# Superoperator moments and the atomic-limit Hubbard propagator

The one-electron propagator of a Hubbard lattice can be expanded in moments, which are built from repeated commutators of an annihilation operator with the Hamiltonian. This page derives the first three moments for arbitrary hopping, then shows that the chain of commutators closes when the hopping between sites vanishes. The closed chain gives

$$
G(z)=\frac{1-n'}{z-\varepsilon}+\frac{n'}{z-\varepsilon-U},
$$

where $n'$ is the filling of the opposite spin. A two-site model with two electrons then shows what hopping does to the two poles.

## 1. Premises and conventions

**Lattice.** There are $N$ sites with periodic boundary conditions and one orbital per site. The operator $c_{i\sigma}$ removes an electron of spin $\sigma$ from site $i$, and

$$
\{c_{i\sigma},c^\dagger_{l\sigma'}\}=\delta_{il}\delta_{\sigma\sigma'},\qquad \{c_{i\sigma},c_{l\sigma'}\}=0 .
$$

The opposite spin is $\bar\sigma$. From here on $c_i$ means $c_{i\sigma}$, and $n'_i=c^\dagger_{i\bar\sigma}c_{i\bar\sigma}$ counts the opposite-spin electrons on site $i$.

**Hamiltonian.**

$$
H=\sum_{ij\sigma}h_{ij}\,c^\dagger_{i\sigma}c_{j\sigma}+U\sum_i n_{i\uparrow}n_{i\downarrow}.
$$

The matrix $h$ is Hermitian, $h_{ij}$ depends on $R_i-R_j$ alone, and $h_{ii}=\varepsilon$. Energies are not measured from a chemical potential.

**Momentum operators.** For each allowed $k$,

$$
c_k=\frac1{\sqrt N}\sum_i e^{-ikR_i}c_i,\qquad
\varepsilon_k=\sum_i h_{il}\,e^{-ik(R_i-R_l)} .
$$

By translation invariance the sum for $\varepsilon_k$ does not depend on $l$. Summing over $l$ at fixed $i$ gives the same value.

**Superoperator.** For any operator $X$,

$$
\mathcal L X=[X,H]=XH-HX .
$$

**State.** Averages are $\langle X\rangle=\mathrm{Tr}\,\rho X$ with $\mathrm{Tr}\,\rho=1$. The opposite-spin filling per site is

$$
n'=\frac1N\sum_i\langle n'_i\rangle .
$$

## 2. From the propagator to the moments

The Heisenberg equation $i\hbar\,dX/d\tau=[X,H]=\mathcal LX$ has the solution $X(\tau)=e^{-i\mathcal L\tau/\hbar}X$. The retarded propagator, as a function of a complex energy $z$ with $\mathrm{Im}\,z>0$, is

$$
G_k(z)=-\frac{i}{\hbar}\int_0^\infty d\tau\,e^{iz\tau/\hbar}\,\langle\{c_k(\tau),c_k^\dagger\}\rangle .
$$

Let $|m\rangle$ be eigenstates of $H$ with energies $E_m$. Then

$$
\mathcal L\,|m\rangle\langle n|=(E_n-E_m)\,|m\rangle\langle n| .
$$

The operators $|m\rangle\langle n|$ span the operator space, so $\mathcal L$ is diagonalisable with real eigenvalues $\lambda=E_n-E_m$. For each eigenvalue the time integral is

$$
-\frac{i}{\hbar}\int_0^\infty d\tau\,e^{i(z-\lambda)\tau/\hbar}=\frac1{z-\lambda},
$$

where $\mathrm{Im}\,z>0$ removes the upper limit. Hence

$$
G_k(z)=\langle\{(z-\mathcal L)^{-1}c_k,\;c_k^\dagger\}\rangle .
$$

The right-hand side is a finite sum of poles and continues $G_k$ to all $z$ away from them. When $|z|$ exceeds every $|\lambda|$, the geometric series converges and gives

$$
G_k(z)=\sum_{p=0}^\infty\frac{M_p(k)}{z^{p+1}},\qquad
M_p(k)=\langle\{\mathcal L^pc_k,\;c_k^\dagger\}\rangle .
$$

### Moments as averages over a spectrum

Suppose now that $\rho$ commutes with $H$. A common eigenbasis exists, with $\rho|n\rangle=p_n|n\rangle$ and $p_n\ge0$. Expanding $c_k$ in the operators $|m\rangle\langle n|$ gives

$$
G_k(z)=\sum_{mn}\frac{(p_m+p_n)\,|\langle m|c_k|n\rangle|^2}{z-(E_n-E_m)} .
$$

The pole weights are non-negative. The moment $M_p$ is the weighted sum of the $p$-th powers of the pole energies. With $M_0=1$, shown below, $M_1$ is the mean pole energy and $M_2-M_1^2$ is the variance.

## 3. The first commutator

For the one-electron part, the identity $[A,BC]=\{A,B\}C-B\{A,C\}$ gives

$$
[c_i,\,c^\dagger_{l\sigma'}c_{j\sigma'}]=\delta_{il}\delta_{\sigma\sigma'}\,c_j .
$$

For the interaction, $c_i$ commutes with $n'_l$, and $[c_i,n_{l\sigma}]=\delta_{il}c_i$. Therefore

$$
\mathcal Lc_i=\sum_jh_{ij}c_j+U\,n'_ic_i .
$$

The last term removes an electron from a site on which an opposite-spin electron is present. It is a new operator, and the next commutator has to act on it.

## 4. The second commutator

The commutator obeys the product rule $\mathcal L(AB)=(\mathcal LA)B+A(\mathcal LB)$. Define

$$
J_i=\mathcal Ln'_i=\sum_j\left(h_{ij}c^\dagger_{i\bar\sigma}c_{j\bar\sigma}-h_{ji}c^\dagger_{j\bar\sigma}c_{i\bar\sigma}\right).
$$

The interaction does not contribute to $J_i$, because it commutes with $n'_i$. Using the product rule and $(n'_i)^2=n'_i$,

$$
\mathcal L(n'_ic_i)=J_ic_i+n'_i\sum_jh_{ij}c_j+U\,n'_ic_i .
$$

The second commutator is therefore

$$
\mathcal L^2c_i=\sum_jh_{ij}\,\mathcal Lc_j+U\left(J_ic_i+n'_i\sum_jh_{ij}c_j+U\,n'_ic_i\right).
$$

## 5. The first three moments

Each moment follows from site anticommutators, weighted with $e^{-ik(R_i-R_l)}/N$ and summed over $i$ and $l$.

**Zeroth moment.** Since $\{c_k,c_k^\dagger\}=1$,

$$
M_0(k)=1 .
$$

**First moment.** The operator $n'_i$ commutes with $c_l^\dagger$, so

$$
\{\mathcal Lc_i,c_l^\dagger\}=h_{il}+U\,n'_i\,\delta_{il} .
$$

The weighted sum of $h_{il}$ is $\varepsilon_k$. The weighted sum of the second term is $(U/N)\sum_in'_i$. Taking the average,

$$
M_1(k)=\varepsilon_k+U\,n' .
$$

**Second moment.** The terms of $\mathcal L^2c_i$ contribute as follows.

1. The first term gives $\sum_jh_{ij}(h_{jl}+Un'_j\delta_{jl})=(h^2)_{il}+U\,h_{il}\,n'_l$.
2. $J_i$ contains two opposite-spin operators and commutes with $c_l^\dagger$. The term $UJ_ic_i$ thus gives $U\,J_i\,\delta_{il}$.
3. The third term gives $U\,n'_i\,h_{il}$.
4. The fourth term gives $U^2\,n'_i\,\delta_{il}$.

The weighted sum of $(h^2)_{il}$ is $\varepsilon_k^2$, because the Fourier transform turns a matrix product of translation-invariant matrices into a product of numbers. In the contribution $U\,h_{il}\,n'_l$, the sum over $i$ gives $\varepsilon_k$ for each $l$. In the contribution $U\,n'_i\,h_{il}$, the sum over $l$ gives $\varepsilon_k$ for each $i$. Together they give $2U\varepsilon_k\,(1/N)\sum_in'_i$.

The current-like contribution vanishes:

$$
\frac UN\sum_iJ_i=\frac UN\Big[\sum_in'_i,\,H\Big]=0,
$$

since $H$ conserves the number of electrons of each spin. What remains is the operator identity

$$
\{\mathcal L^2c_k,c_k^\dagger\}=\varepsilon_k^2+\left(2U\varepsilon_k+U^2\right)\frac1N\sum_in'_i ,
$$

and its average is

$$
M_2(k)=\varepsilon_k^2+2U\,n'\,\varepsilon_k+U^2\,n' .
$$

These three results hold for every normalised state of the lattice. Neither a stationary state nor equal fillings on all sites was assumed, since $n'$ is defined as the site average.

**Variance.** Subtracting the square of the first moment,

$$
M_2-M_1^2=\varepsilon_k^2+2Un'\varepsilon_k+U^2n'-(\varepsilon_k+Un')^2=U^2n'(1-n') .
$$

The band energy has cancelled. In a stationary state the variance of the pole energies is thus the same for every $k$ and depends on the hopping through $n'$ alone.

## 6. Closing the chain at zero hopping

Set $h_{ij}=0$ for $i\ne j$. Then $J_i=0$, and the results of sections 3 and 4 reduce to

$$
\mathcal Lc_i=\varepsilon c_i+U\,n'_ic_i,\qquad
\mathcal L(n'_ic_i)=(\varepsilon+U)\,n'_ic_i .
$$

The two operators $c_i$ and $n'_ic_i$ are mapped into combinations of themselves. No further operator appears at any order.

Split $c_i$ according to whether the opposite-spin orbital is empty or occupied:

$$
c_i=(1-n'_i)c_i+n'_ic_i .
$$

The second part is an eigenoperator with eigenvalue $\varepsilon+U$. For the first part,

$$
\mathcal L[(1-n'_i)c_i]=\varepsilon c_i+U\,n'_ic_i-(\varepsilon+U)n'_ic_i=\varepsilon\,(1-n'_i)c_i ,
$$

so it is an eigenoperator with eigenvalue $\varepsilon$. The resolvent now acts on each part by division:

$$
(z-\mathcal L)^{-1}c_i=\frac{(1-n'_i)c_i}{z-\varepsilon}+\frac{n'_ic_i}{z-\varepsilon-U} .
$$

Anticommuting with $c_l^\dagger$ gives

$$
\{(1-n'_i)c_i,c_l^\dagger\}=(1-n'_i)\delta_{il},\qquad
\{n'_ic_i,c_l^\dagger\}=n'_i\delta_{il} .
$$

In the sum over $i$ and $l$ the terms with $i=l$ survive, their phase factors are 1, and the site average of $n'_i$ appears. The result is independent of $k$:

$$
\boxed{\,G(z)=\frac{1-n'}{z-\varepsilon}+\frac{n'}{z-\varepsilon-U}\,}
$$

### The same result from the moments

Both eigenoperators are annihilated by $(\mathcal L-\varepsilon)(\mathcal L-\varepsilon-U)$, and so is $c_k$. The moments therefore obey

$$
M_{p+2}=(2\varepsilon+U)M_{p+1}-\varepsilon(\varepsilon+U)M_p .
$$

Multiply this by $z^{-p-1}$ and sum over $p\ge0$. The three sums are $z^2G-zM_0-M_1$, $zG-M_0$ and $G$, so

$$
(z-\varepsilon)(z-\varepsilon-U)\,G(z)=zM_0+M_1-(2\varepsilon+U)M_0 .
$$

With $M_0=1$ and $M_1=\varepsilon+Un'$, the right-hand side is $z-\varepsilon-U(1-n')$. This gives

$$
G(z)=\frac{z-\varepsilon-U(1-n')}{(z-\varepsilon)(z-\varepsilon-U)} ,
$$

whose partial fractions are the boxed expression. Two moments and the closed chain thus fix the whole propagator.

### Self-energy form

Let $x=z-\varepsilon$ and define the self-energy by $\Sigma=x-1/G$. Then

$$
\Sigma=x-\frac{x(x-U)}{x-U(1-n')}=\frac{x\,Un'}{x-U(1-n')}=Un'+\frac{U^2n'(1-n')}{x-U(1-n')} .
$$

The constant $Un'$ is the shift contained in $M_1$. The numerator of the energy-dependent term is the variance from section 5.

## 7. Two sites with hopping

Take two sites with $h_{12}=h_{21}=-t$, $t>0$, $U>0$, and two electrons in total. This Hubbard dimer models stretched H$_2$ when each site is the 1s orbital of one proton. In the illustration below, each site is instead one bound orbital of a donor in a doped semiconductor, and the Hamiltonian has the same form.

The momentum operators are the bonding and antibonding combinations

$$
b_\sigma=\frac{c_{1\sigma}+c_{2\sigma}}{\sqrt2},\qquad a_\sigma=\frac{c_{1\sigma}-c_{2\sigma}}{\sqrt2},
$$

with energies $\varepsilon-t$ and $\varepsilon+t$.

### Ground state

Define a covalent and an ionic singlet:

$$
|s\rangle=\frac{c^\dagger_{1\uparrow}c^\dagger_{2\downarrow}+c^\dagger_{2\uparrow}c^\dagger_{1\downarrow}}{\sqrt2}|0\rangle,\qquad
|d\rangle=\frac{c^\dagger_{1\uparrow}c^\dagger_{1\downarrow}+c^\dagger_{2\uparrow}c^\dagger_{2\downarrow}}{\sqrt2}|0\rangle .
$$

Hopping turns each of the two terms in $|s\rangle$ into both terms of $|d\rangle$, so its matrix element is $-2t$. In the basis $(|s\rangle,|d\rangle)$,

$$
H=\begin{pmatrix}2\varepsilon&-2t\\-2t&2\varepsilon+U\end{pmatrix},\qquad
E_2=2\varepsilon+\frac{U-\Delta}2,\qquad \Delta=\sqrt{U^2+16t^2} ,
$$

where $E_2$ is the lower eigenvalue. The other two-electron states are the three triplet states at $2\varepsilon$ and the odd ionic singlet at $2\varepsilon+U$; in each of them the hopping contributions cancel. Since $\Delta>U$, the ground state $|g\rangle$ is the lower singlet. It is even under exchange of the two sites and contains one electron of each spin, so $n'=1/2$.

### Poles of the bonding propagator

The operator $b_\sigma$ is even under site exchange. Symmetry then leaves one final state for removal and one for addition.

- **Removal.** $b_\sigma|g\rangle$ is an even one-electron state of spin $\bar\sigma$. It is proportional to $b^\dagger_{\bar\sigma}|0\rangle$ and has energy $\varepsilon-t$.
- **Addition.** $b^\dagger_\sigma|g\rangle$ is an even state with two electrons of spin $\sigma$ and one of spin $\bar\sigma$. The pair of spin $\sigma$ fills both orbitals and is odd, so the third electron has to be in the antibonding orbital. The kinetic and site energy is $3\varepsilon+t$. Every site holds an electron of spin $\sigma$, so the repulsion is $U$, and the total is $3\varepsilon+t+U$.

The poles lie at $E_2-(\varepsilon-t)$ and $(3\varepsilon+t+U)-E_2$, that is, at

$$
x_\mp=\varepsilon+t+\frac{U\mp\Delta}2 .
$$

### Weights from the moments

Let $w$ be the weight at $x_-$. By $M_0=1$ the weight at $x_+$ is $1-w$. The first moment with $\varepsilon_k=\varepsilon-t$ and $n'=1/2$ requires

$$
\varepsilon+t+\frac U2-\frac\Delta2(2w-1)=\varepsilon-t+\frac U2 ,
$$

which gives

$$
w=\frac12+\frac{2t}\Delta,\qquad
G_b(z)=\frac w{z-x_-}+\frac{1-w}{z-x_+} .
$$

The second moment provides a check. Two poles a distance $\Delta$ apart have the variance

$$
w(1-w)\Delta^2=\frac{\Delta^2}4-4t^2=\frac{U^2}4 ,
$$

in agreement with $U^2n'(1-n')$ at $n'=1/2$. As $t\to0$, $\Delta\to U$, $x_-\to\varepsilon$, $x_+\to\varepsilon+U$ and $w\to1/2$. The bonding propagator becomes the atomic-limit result.

## 8. Numerical illustration: a model donor pair

The parameters are assumed: a site energy $\varepsilon$ of −50 meV relative to the conduction-band edge, a repulsion $U$ of 40 meV and a hopping $t$ of 2 meV. The splitting is then $\Delta=$ 40.79 meV. The atomic-limit column uses the same $\varepsilon$ and $U$, with $t=0$ and $n'=1/2$.

| Quantity | Atomic limit | Bonding orbital with hopping |
|---|---|---|
| Lower pole (meV) | -50.00 | -48.40 |
| Upper pole (meV) | -10.00 | -7.60 |
| Weight of lower pole | 0.500 | 0.598 |
| Weight of upper pole | 0.500 | 0.402 |
| Mean pole energy $M_1$ (meV) | -30.00 | -32.00 |
| Standard deviation (meV) | 20.00 | 20.00 |
| $G(0)$ (1/meV) | 0.0600 | 0.0652 |

For these parameters, hopping raises both poles of the bonding propagator, yet it lowers their mean by $t$, because weight moves from the upper pole to the lower one. The standard deviation stays at $U/2$, as the first three moments require.

Does hopping raise both poles of the bonding propagator at every strength? The figure shows the two poles and their weighted mean $M_1$ against $t$, with $\varepsilon=$ −50 meV and $U=$ 40 meV held fixed. The upper pole rises throughout and the mean falls linearly, but the lower pole passes through a shallow maximum and drops below $\varepsilon$ once $t$ exceeds 13.3 meV.

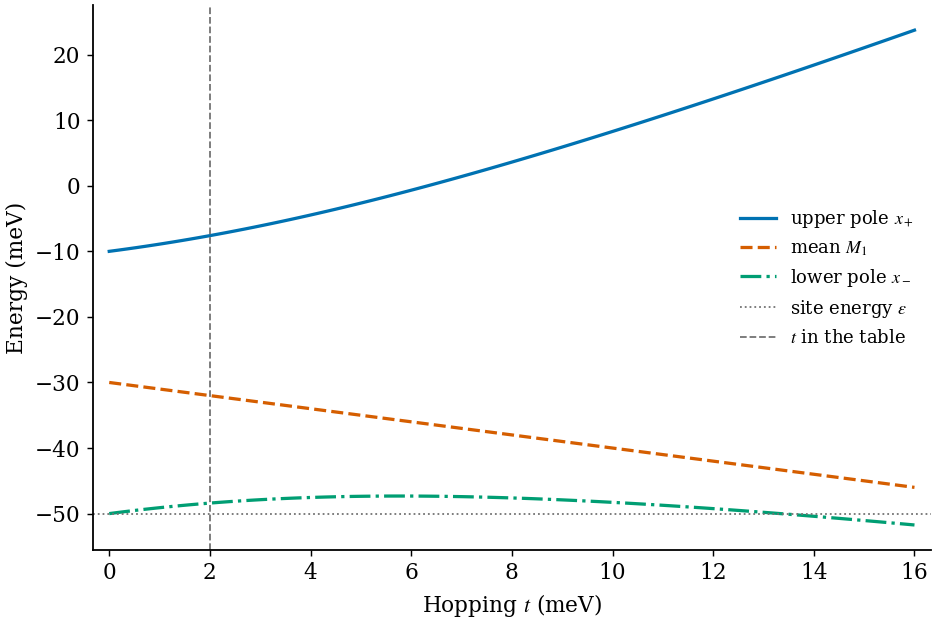

